Van Vleck's reversed angular momenta and spin uncoupling in a ³Σ⁻ state

RESULT

Let J be the total angular momentum of a molecule without nuclear spin, L the electronic orbital momentum and S the electron spin. In molecule-fixed components,

  [J_x, J_y] = −iJ_z,  [L_x, L_y] = +iL_z,  [S_x, S_y] = +iS_z (and cyclic).

The reversed operators L̃ = −L and S̃ = −S obey the same anomalous rule as J. The rotational momentum of the nuclei, R = J + L̃ + S̃, is therefore a sum of three mutually commuting momenta of one kind, and the usual vector-addition algebra holds for it with i replaced by −i. The sections below prove this and use it to find the levels of a ³Σ⁻ state, the electronic symmetry of O₂ X ³Σg⁻.

CONVENTIONS AND PREMISES

Angular momenta are in units of ħ. Energies are wavenumbers, that is, energies divided by hc. Capital indices A, B, C run over the space-fixed axes X, Y, Z. Small indices a, b, c run over the molecule-fixed axes x, y, z. Repeated indices are summed unless they label a chosen component. ε is the antisymmetric symbol with ε_XYZ = ε_xyz = 1. For every momentum, V_± = V_x ± iV_y in molecule-fixed components.

The molecule-fixed unit vectors e_x, e_y, e_z form a right-handed frame with space-fixed components e_aA. The premises are:

(P1) R generates rotations of the frame: [R_A, R_B] = iε_ABC R_C and [R_A, e_aB] = iε_ABC e_aC.
(P2) L and S obey [L_A, L_B] = iε_ABC L_C and [S_A, S_B] = iε_ABC S_C. They commute with each other, with R_A and with all e_aA, because the frame is fixed by the nuclei.
(P3) J = R + L + S.

From these, J rotates everything: [J_A, V_B] = iε_ABC V_C for V = J, L, S and each e_a.

The nuclei of a diatomic molecule fix e_z alone. The directions of e_x and e_y need a third angle χ about e_z, which is added as an auxiliary coordinate. A physical state does not depend on χ at fixed space-fixed electronic variables. On such a state the space-fixed R_A act through the change of e_z alone, so they are the ordinary rotation operators of the nuclear axis. Step 1 turns the independence of χ into an operator condition.

STEP 1. MOLECULE-FIXED COMPONENTS OF J AND R

Define J_a = e_aA J_A. The order of the factors does not matter, since [J_A, e_aA] = iε_AAC e_aC = 0. As the scalar product of two vectors, J_a is unchanged by rotations:

  [J_a, J_B] = 0.

Components of the frame vectors commute with one another, so

  [J_a, e_bB] = e_aA [J_A, e_bB]
              = iε_ABC e_aA e_bC
              = −i(e_a × e_b)_B
              = −iε_abc e_cB.

The minus sign comes from (e_a × e_b)_B = ε_BAC e_aA e_bC = −ε_ABC e_aA e_bC. Then

  [J_a, J_b] = [J_a, e_bB] J_B + e_bB [J_a, J_B]
             = −iε_abc e_cB J_B
             = −iε_abc J_c.

This is the anomalous rule. Premise (P1) gives R the same properties that were used here for J, so

  [R_a, e_bB] = −iε_abc e_cB,  [R_a, R_b] = −iε_abc R_c.

For a = b = z the first relation gives [R_z, e_zB] = 0, while e_x and e_y are turned into each other. R_z thus generates the change of χ, and a physical state satisfies

  R_z ψ = (J_z − L_z − S_z) ψ = 0.

The squared length is the same in both frames. Since [J_a, e_aB] = 0 for each a,

  J_a J_a = e_aB J_a J_B = e_aB e_aA J_A J_B = J_A J_A,

where the last equality uses e_aA e_aB = δ_AB. The same holds for R.

STEP 2. MOLECULE-FIXED COMPONENTS OF L AND S

Define S_a = e_aA S_A. The frame vectors commute with S_A, so

  [S_a, S_b] = e_aA e_bB [S_A, S_B]
             = iε_ABC e_aA e_bB S_C
             = i(e_a × e_b)_C S_C
             = iε_abc S_c.

This is the normal rule. The same lines hold for L. The difference from J is that J also turns the frame on which its components are taken.

Next, S_b is a scalar under J, and S_b commutes with e_aA. Therefore

  [J_a, S_b] = e_aA [J_A, S_b] + [e_aA, S_b] J_A = 0.

Likewise [J_a, L_b] = 0 and [L_a, S_b] = 0. The three sets of molecule-fixed components commute with one another.

STEP 3. REVERSAL

Put S̃ = −S. Two minus signs cancel in the commutator and one remains on the right:

  [S̃_a, S̃_b] = [S_a, S_b] = iε_abc S_c = −iε_abc S̃_c.

So S̃ is anomalous, and so is L̃ = −L. Because J, L̃ and S̃ commute with one another,

  [R_a, R_b] = [J_a, J_b] + [L̃_a, L̃_b] + [S̃_a, S̃_b]
             = −iε_abc (J_c + L̃_c + S̃_c)
             = −iε_abc R_c,

in agreement with Step 1.

The replacement of i by −i can be made explicit. For an anomalous momentum V, set

  K(V) = (V_x, −V_y, V_z).

Then [K_x, K_y] = −[V_x, V_y] = iV_z = iK_z, and the other two commutators follow in the same way:

  [K_y, K_z] = −[V_y, V_z] = iV_x = iK_x,
  [K_z, K_x] = [V_z, V_x] = −iV_y = iK_y.

K is a normal angular momentum with K² = V² and K_z = V_z. Moreover, K(R) = K(J) + K(L̃) + K(S̃). All theorems on the addition of normal angular momenta apply to the K operators.

The ladder operators follow from K_x + iK_y = V_x − iV_y. For J this means that J_− raises and J_+ lowers the eigenvalue Ω of J_z. With the usual choice of phases,

  J_∓ |J Ω⟩ = √[J(J+1) − Ω(Ω±1)] |J Ω±1⟩.

For the normal spin components, with S_z eigenvalue Σ,

  S_± |S Σ⟩ = √[S(S+1) − Σ(Σ±1)] |S Σ±1⟩.

STEP 4. THE ROTATIONAL ENERGY

For a fixed bond length the rotational energy is B R², with

  R² = (J − L − S)²
     = J² + L² + S² − 2J·L − 2J·S + 2L·S.

The products can be collected in this way because the three momenta commute. The part of −2B J·S perpendicular to the axis is

  −2B(J_x S_x + J_y S_y) = −B(J_+ S_− + J_− S_+).

J_+ S_− lowers both Ω and Σ by 1. J_− S_+ raises both by 1. Each term conserves J_z − S_z, as the condition R_z ψ = 0 requires.

Now take one isolated electronic state η with L_z η = 0, and write N = J − S. Since N commutes with L,

  R² = N² − 2N·L + L².

L_+ and L_− change the eigenvalue of L_z by one unit, so L_x and L_y have zero mean value in η. The mean value of L_z is zero too. The mean value of L² is a constant at fixed bond length and is absorbed in the energy origin. What remains is B N², with the condition N_z = J_z − S_z = 0, that is, Ω = Σ.

STEP 5. COUPLING J AND REVERSED S

N = J + S̃ is the sum of two anomalous momenta. By Step 3 its quantum number runs from |J − S| to J + S in unit steps, and N² has the eigenvalue N(N+1).

The eigenvectors are Clebsch–Gordan sums. S̃_z has the eigenvalue −Σ on |S Σ⟩. Its raising operator is S̃_− = −S_−, whose extra minus sign is absorbed by the basis vectors (−1)^(S−Σ) |S Σ⟩. The states with N_z = 0 are therefore

  |N⟩ = Σ_Σ (−1)^(S−Σ) ⟨J Σ; S −Σ | N 0⟩ |J Σ⟩ |S Σ⟩.

The first Σ with a subscript is a sum over the spin projection. This formula expresses states of definite N, Hund's case (b), through states of definite Σ, Hund's case (a).

STEP 6. THE ³Σ⁻ MATRIX

Take S = 1 and J ≥ 1, and abbreviate x = J(J+1). The model Hamiltonian is

  H = B N² + (2/3) λ (3S_z² − S²).

Here λ is the spin–spin parameter, which ties the spin to the molecular axis. A spin–rotation term and centrifugal distortion are left out by premise. H commutes with R_z, because each of its terms conserves J_z − S_z and L_z.

With Ω = Σ, the diagonal elements of N² are x + 2 − 2Σ². The elements between Σ = 0 and Σ = ±1 are −√x·√2. Hence

  ⟨±1|H|±1⟩ = Bx + 2λ/3,
  ⟨0|H|0⟩ = B(x + 2) − 4λ/3,
  ⟨±1|H|0⟩ = −B√(2x),
  ⟨1|H|−1⟩ = 0.

Form |s⟩ = (|1⟩ + |−1⟩)/√2 and |d⟩ = (|1⟩ − |−1⟩)/√2. The couplings of |d⟩ to |0⟩ cancel, so |d⟩ is an eigenvector with

  E_d = Bx + 2λ/3.

The couplings of |s⟩ to |0⟩ add up to ⟨s|H|0⟩ = −2B√x. In the order |0⟩, |s⟩ the remaining block is

  M·1 − D [[cos 2θ, sin 2θ], [sin 2θ, −cos 2θ]],

  M = B(x + 1) − λ/3,
  D = √[(λ − B)² + 4B²x],
  cos 2θ = (λ − B)/D,  sin 2θ = 2B√x/D.

The bracketed matrix has the eigenvector (cos θ, sin θ) with eigenvalue +1 and the orthogonal one with eigenvalue −1. The two levels are

  E_∓ = B(x + 1) − λ/3 ∓ √[(λ − B)² + 4B²x].

Check at λ = 0: the root becomes B√(1 + 4x) = B(2J + 1). This gives E_− = BJ(J − 1) and E_+ = B(J + 1)(J + 2), which are BN(N+1) for N = J − 1 and N = J + 1. The third level E_d = BJ(J + 1) has N = J. These are the values that Step 5 demands.

STEP 7. A MEASURE OF SPIN UNCOUPLING

The weight of Σ = 0 in the lower state E_− is

  P₀ = cos²θ = ½[1 + (λ − B)/D].

For λ → +∞ at fixed B and J, P₀ → 1: the spin has a definite projection on the axis.

At λ = 0 the angle θ takes a value θ_b with

  cos 2θ_b = −1/(2J + 1),  sin 2θ_b = 2√x/(2J + 1).

This is the state |N = J − 1⟩, with P₀ = J/(2J + 1). The weight of that state in the lower eigenstate at general λ is

  w = cos²(θ − θ_b) = ½[1 + cos 2θ cos 2θ_b + sin 2θ sin 2θ_b].

Inserting the four functions gives the numerator −(λ − B) + 4Bx. With 4x + 1 = (2J + 1)²,

  w = ½ { 1 + [B(2J + 1)² − λ] / [(2J + 1)D] }.

For J → ∞ at fixed B > 0 and λ, D/[B(2J + 1)] → 1 and therefore w → 1. The spin uncouples from the axis and N becomes a good quantum number.

NUMERICAL ILLUSTRATION: A MODEL OF THE O₂ X ³Σg⁻ KIND

The model molecule has two nuclei of 16 amu each, an assumed bond length r = 1.2 Å and an assumed spin–spin parameter λ = 2 cm⁻¹. The results are those of the model. The reduced mass is μ = m/2, so

  B = h/(8π²cμr²) = 1.463 cm⁻¹.

For J = 2, x = 6 and the formulas of Step 6 give

  E_− = 2.388 cm⁻¹ (N = 1 at λ = 0)
  E_d = 10.11 cm⁻¹ (N = 2)
  E_+ = 16.77 cm⁻¹ (N = 3 at λ = 0)

At λ = 0 the lowest of these would lie at 2B = 2.927 cm⁻¹.

The lower state E_− has the following composition for three values of J:

  J = 2:  P₀ = 0.5373,  1 − w = 0.0189
  J = 4:  P₀ = 0.5205,  1 − w = 0.00579
  J = 10:  P₀ = 0.5087,  1 − w = 0.00106

The admixture 1 − w of the state N = J + 1 falls from row to row. In this model the growing term −B(J_+ S_− + J_− S_+) uncouples the spin from the molecular axis, and the lower state approaches the vector-coupled state of J and −S with N = J − 1.

The plot below shows the weight P₀ of Σ = 0 in the lower state E_− against λ for J = 2, 4 and 10, with B held at 1.463 cm⁻¹. The three curves cross at λ = B, where P₀ = 1/2, and then rise towards 1 as the spin becomes tied to the axis. The larger J is, the larger the λ needed for this.

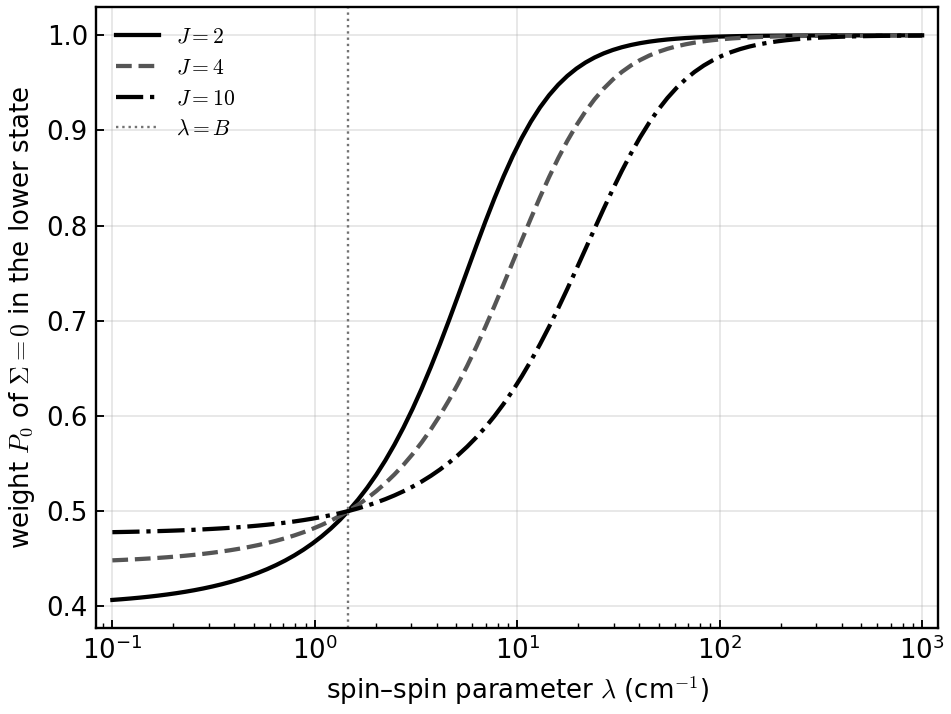

